Curvature of a free plate with layered or graded stiffness and mismatch strain

A bonded plate occupies a thickness interval along z, with z increasing towards its upper face. Its material varies with z and not in the plane. At each depth the material would, if cut free, expand by the same amount ε*(z) in every in-plane direction. This is the eigenstrain, which can come from heating, growth or a reaction. The goal is the curvature κ that the plate takes when no external load acts.

Premises and signs

The strains and slopes are small and the material is linearly elastic. Each depth is either isotropic or cubic with a cube axis along z. Its elastic energy is positive for every nonzero elastic strain. Tensile strain and stress are positive.

The in-plane strain is written ε(z) = ε₀ + κz, and the deflection of the plane z = 0 is w = −κ(x² + y²)/2. Positive κ therefore makes the upper face convex.

Five integrals over the thickness carry all the information that is needed:

A = ∫ M dz,  B = ∫ M z dz,  D = ∫ M z² dz
N = ∫ M ε* dz,  P = ∫ M ε* z dz

Here M(z) is the biaxial modulus, the ratio of equal in-plane stress to equal in-plane elastic strain when the stress along z is zero. The result to be derived is

κ = (A P − B N)/(A D − B²).

Its absolute value is the curvature magnitude.

FIRST DERIVATION: BALANCE OF FORCE AND MOMENT

Step 1. The shape of the strain profile

Look for a state whose strains depend on z alone, with equal normal strains ε along x and y and no shear.

Pause and predict: may ε(z) follow the jumps of ε*(z) from layer to layer?

It may not. Compatibility of the strains reads

∂²ε_x/∂z² + ∂²ε_z/∂x² = ∂²γ_xz/∂x∂z.

The terms with ∂/∂x vanish, so d²ε/dz² = 0 inside each layer, and ε is linear there. In layer i the displacements are u = (a_i + b_i z)x and w = −b_i(x² + y²)/2 + f_i(z), with the matching expression along y. Bonding makes w continuous at all x and y, so neighbouring layers share b_i. Continuity of u then makes them share a_i. One line, ε = ε₀ + κz, runs through the whole plate.

Step 2. The stress

With fields that depend on z alone, equilibrium along z gives dσ_z/dz = 0. The faces are free, so σ_z = 0 throughout. Let e = ε − ε* be the in-plane elastic strain and e_z the elastic strain along z. For a cubic layer,

σ_z = 2C₁₂ e + C₁₁ e_z = 0, hence e_z = −2C₁₂ e/C₁₁,
σ = (C₁₁ + C₁₂)e + C₁₂ e_z = M e,
M = C₁₁ + C₁₂ − 2C₁₂²/C₁₁.

An isotropic layer obeys the same formula with its own C₁₁ and C₁₂. The in-plane stress is therefore

σ(z) = M(z)[ε₀ + κz − ε*(z)].

Step 3. Two balances

Pause and predict: two numbers, ε₀ and κ, are unknown. Which two statements about a cut through the free plate fix them?

The cut transmits neither net force nor net moment per unit length:

∫ σ dz = 0 gives A ε₀ + B κ = N,
∫ σ z dz = 0 gives B ε₀ + D κ = P.

Multiply the second equation by A, the first by B, and subtract. The terms in ε₀ cancel, leaving

(A D − B²)κ = A P − B N.

Division is allowed because

A D − B² = A ∫ M (z − B/A)² dz > 0,

which holds for M > 0 and nonzero thickness. This gives the stated curvature. The same elimination gives ε₀ = (D N − B P)/(A D − B²).

The x and y directions obey identical balances, and the shear resultants are zero, so the trial state satisfies all of them.

SECOND DERIVATION: COMPLETING SQUARES IN THE ENERGY

This route starts again from the elastic energy and uses neither a stress nor a balance equation.

Step 1. The admissible shapes

Let straight normals remain straight and perpendicular to the bent plate, and let the curvature be uniform. The in-plane strains are then linear in z and contain six numbers: three for stretching and shear at z = 0, and three for bending and twist. The elastic strain along z is free to adjust at every depth.

Pause and predict: could the lowest energy belong to a cylinder or a saddle?

The energy is a strictly convex quadratic function of the six numbers, so it has one minimiser. A rotation by 90° about z leaves the layers and the eigenstrain unchanged, so it must leave that minimiser unchanged too. The rotation exchanges the x and y components and reverses the sign of the xy components. Hence the two stretches are equal, the two curvatures are equal, and shear and twist vanish. Two numbers remain, ε₀ and κ.

Step 2. The energy per unit area

For equal in-plane elastic strains e, the energy density of a cubic layer is

C₁₁(2e² + e_z²)/2 + C₁₂(e² + 2e e_z).

Its derivative with respect to e_z is C₁₁e_z + 2C₁₂e. Setting this to zero gives e_z = −2C₁₂e/C₁₁, and substitution leaves the density M e² with the M defined above. The energy per unit area is

U = ∫ M (ε₀ + κz − ε*)² dz.

Step 3. Centred variables

Define the stiffness-weighted mean of a function f by ⟨f⟩ = (1/A)∫ M f dz. Then ⟨z⟩ = B/A and ⟨ε*⟩ = N/A. Introduce

ζ = z − B/A,  η = ε* − N/A,  p = ε₀ + κB/A − N/A.

The elastic strain becomes p + κζ − η.

Pause and predict: which cross terms survive when this is squared and averaged?

Since ⟨ζ⟩ = ⟨η⟩ = 0, every cross term with p vanishes. The product of ζ and η survives:

U = A p² + A[κ²⟨ζ²⟩ − 2κ⟨ζη⟩ + ⟨η²⟩]
  = A p² + A⟨ζ²⟩[κ − ⟨ζη⟩/⟨ζ²⟩]² + A[⟨η²⟩ − ⟨ζη⟩²/⟨ζ²⟩].

The last bracket contains neither p nor κ. The two squares can be made zero independently, because ε₀ adjusts p at any κ. The minimum therefore lies at p = 0 and

κ = ⟨ζη⟩/⟨ζ²⟩.

Step 4. Return to the five integrals

Expanding the means gives

⟨ζη⟩ = P/A − BN/A² = (A P − B N)/A²,
⟨ζ²⟩ = D/A − B²/A² = (A D − B²)/A².

Their ratio is again

κ = (A P − B N)/(A D − B²).

In this form, κ is the slope of the straight line fitted to ε*(z) by least squares with weight M(z). The part of ε* that the line cannot follow stores the remaining energy.

WHAT EACH ROUTE ASSUMES

Both routes use linear elasticity, small slopes, perfect bonding, in-plane uniform layers, equal in-plane eigenstrains, the stated layer symmetry and positive elastic energy. Both describe a plate that is wide compared with its thickness, away from its rim.

The balance route also assumes that the strains depend on z alone. Straightness of the strain profile then follows from compatibility, and σ_z = 0 follows from equilibrium and free faces. At the rim it sets the force and moment resultants to zero, without setting the stress to zero at every depth. Saint-Venant's principle is what permits the use of resultants away from the rim.

The energy route assumes straight perpendicular normals and uniform curvature from the start. It also assumes that the unloaded plate settles at minimum elastic energy. Equal curvature along x and y is then deduced from symmetry and convexity, and M emerges from minimisation over e_z.

TWO CHECKS ON THE FORMULA

Pause and predict: if z is measured from another plane, which of the five integrals change?

Let z' = z − d. Then A and N keep their values, while

B' = B − dA,  D' = D − 2dB + d²A,  P' = P − dN.

In the numerator, A P' − B'N = A P − dAN − BN + dAN = A P − B N. In the denominator, the terms −2dAB + d²A² from A D' cancel against those from B'². Numerator and denominator are each independent of the origin, and so is κ. The strain ε₀ at the origin does change, to ε₀ + κd.

Next add a uniform strain c to ε*. Then N grows by cA and P by cB, so A P − B N gains cAB − cAB = 0. Uniform expansion leaves the curvature unchanged, and eigenstrains may be quoted relative to any one layer.

FROM INTEGRALS TO LAYERS

For layers with thickness h_i, midplane position c_i, modulus M_i and eigenstrain ε_i, the integrals become sums:

A = Σ M_i h_i
B = Σ M_i h_i c_i
D = Σ M_i h_i (c_i² + h_i²/12)
N = Σ M_i h_i ε_i
P = Σ M_i h_i c_i ε_i

Worked example: four oxide films on a silicon wafer

Take a (001) silicon wafer of thickness 0.775 mm and radius 150 mm. From upward growth in the order a, b, a, b it carries two pairs of model oxide films. Film a is 200 nm thick and film b is 150 nm thick.

The compiled values C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018) give the wafer modulus M_s = 180 GPa.

The film data are assumed parameters of the model:
film a: M_a = 80 GPa, ε_a = 0.002
film b: M_b = 180 GPa, ε_b = −0.001

Both eigenstrains are relative to the wafer, whose own eigenstrain is set to zero.

Pause and predict: film a wants to expand and film b wants to shrink. Which one decides the sign of the curvature?

Compare the products M h ε. Film a contributes 32 N/m and film b contributes −27 N/m per layer. The sum over all four films is N = 10 N/m, so expansion prevails. Place the origin at the wafer midplane and evaluate the five sums. The results for this model are:

curvature κ = 5.52 × 10⁻⁴ 1/m
radius of curvature 1/κ = 1810 m
height of centre above rim, κR²/2 = 6210 nm
midplane stress in the lowest film a = −160 MPa
midplane stress in the lowest film b = 180 MPa
stress at the top of the wafer = 0.0514 MPa
stress at the bottom of the wafer = −0.0257 MPa

The upper face is convex. The wafer is in tension at its top and in compression at its bottom.

A shortcut for thin films

Let h_s be the wafer thickness, and keep terms of first order in the film thicknesses. With the origin at the wafer midplane, B and N are both of first order, so B N drops out. The remaining quantities are A → M_s h_s, D → M_s h_s³/12 and P → N h_s/2. Therefore

κ₁ = 6N/(M_s h_s²).

For the model stack κ₁ = 5.54 × 10⁻⁴ 1/m, which exceeds the full result by 0.42 percent. At this order the films add independently and their sequence drops out.

A GRADED PLATE

Let s = z/h run from 0 to 1, with M = M₀(1 + γs), M₀ > 0, γ > −1 and ε* = q s². The five integrals are

A = M₀h(1 + γ/2)
B = M₀h²(1/2 + γ/3)
D = M₀h³(1/3 + γ/4)
N = M₀hq(1/3 + γ/4)
P = M₀h²q(1/4 + γ/5)

Pause and predict: the eigenstrain rises most steeply near s = 1. Does stiffening that side, γ > 0, raise or lower κ?

The two combinations are

A P − B N = M₀²h³q(1/12 + 4γ/45 + γ²/60),
A D − B² = M₀²h⁴(1/12 + γ/12 + γ²/72).

Multiplying both brackets by 360 gives

κ = (q/h)(30 + 32γ + 6γ²)/(30 + 30γ + 5γ²).

For γ > 0 and q > 0 the numerator exceeds the denominator by 2γ + γ², so κ rises above its uniform-stiffness value q/h. For γ = 2 the factor is 1.07.

PROBLEMS WITH ANSWERS

Problem 1. One film of thickness t, modulus M_f and eigenstrain ε_f lies on a substrate with M_s and h_s, whose eigenstrain is zero. Find κ without assuming that t is small.

Answer. With the origin at the substrate midplane, the film centre is at (h_s + t)/2. The terms in M_f² cancel from A P − B N, which leaves M_s M_f h_s t(h_s + t)ε_f/2. Evaluating the denominator gives

κ = 6M_s M_f h_s t(h_s + t)ε_f / [M_s²h_s⁴ + M_s M_f h_s t(4h_s² + 6h_s t + 4t²) + M_f²t⁴].

Dividing by t and letting t → 0 gives 6M_fε_f/(M_s h_s²), in agreement with the shortcut.

The full formula and the thin-film shortcut are compared in a plot of κh_s/ε_f against t/h_s, with M_f = M_s held fixed. They share the same initial slope, but the full curvature falls increasingly below the straight line as the film thickens. At t = h_s/5 the shortcut gives 1.73 times the full curvature.

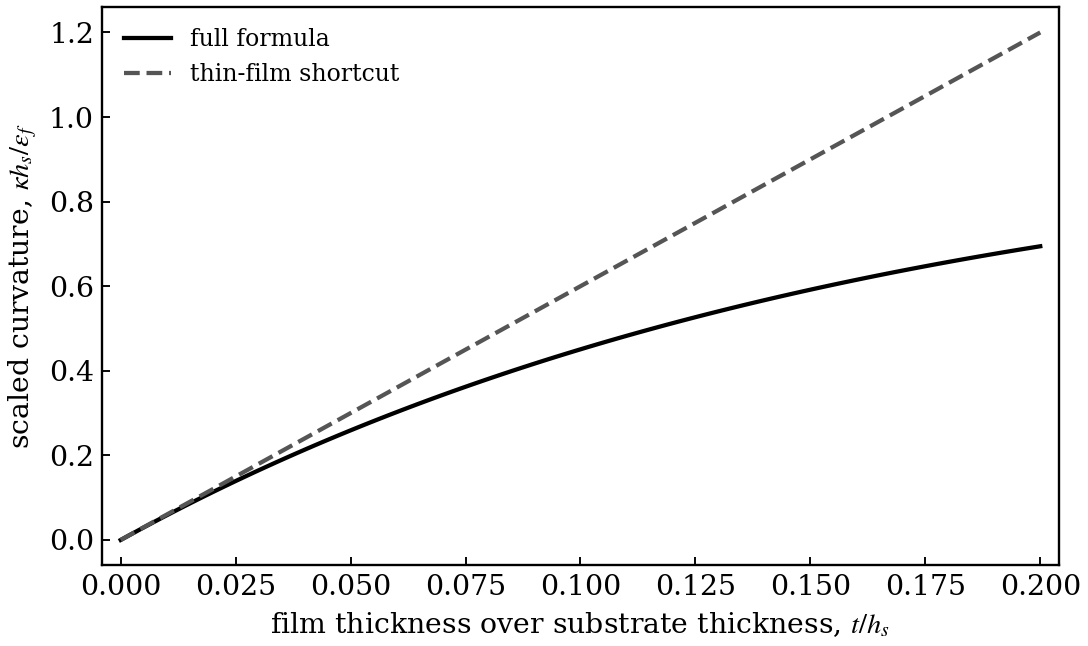

Problem 2. In the four-film model, change the thickness of both b films so that N = 0. Is the wafer then flat?

Answer. The condition M_a h_a ε_a + M_b h_b ε_b = 0 requires h_b = 178 nm. The shortcut now gives zero curvature, but the full formula becomes κ = A P/(A D − B²). The centres within a pair are (h_a + h_b)/2 apart, so the two pairs together give

P = −M_a h_a ε_a (h_a + h_b).

This is negative, and the upper face is slightly concave: κ = −1.73 × 10⁻⁶ 1/m, and κR²/2 = −19.4 nm. Exchanging a and b within each pair reverses the sign of P and hence that of κ. A flat plate requires A P = B N, a condition on the position of the eigenstrain as well as on its total.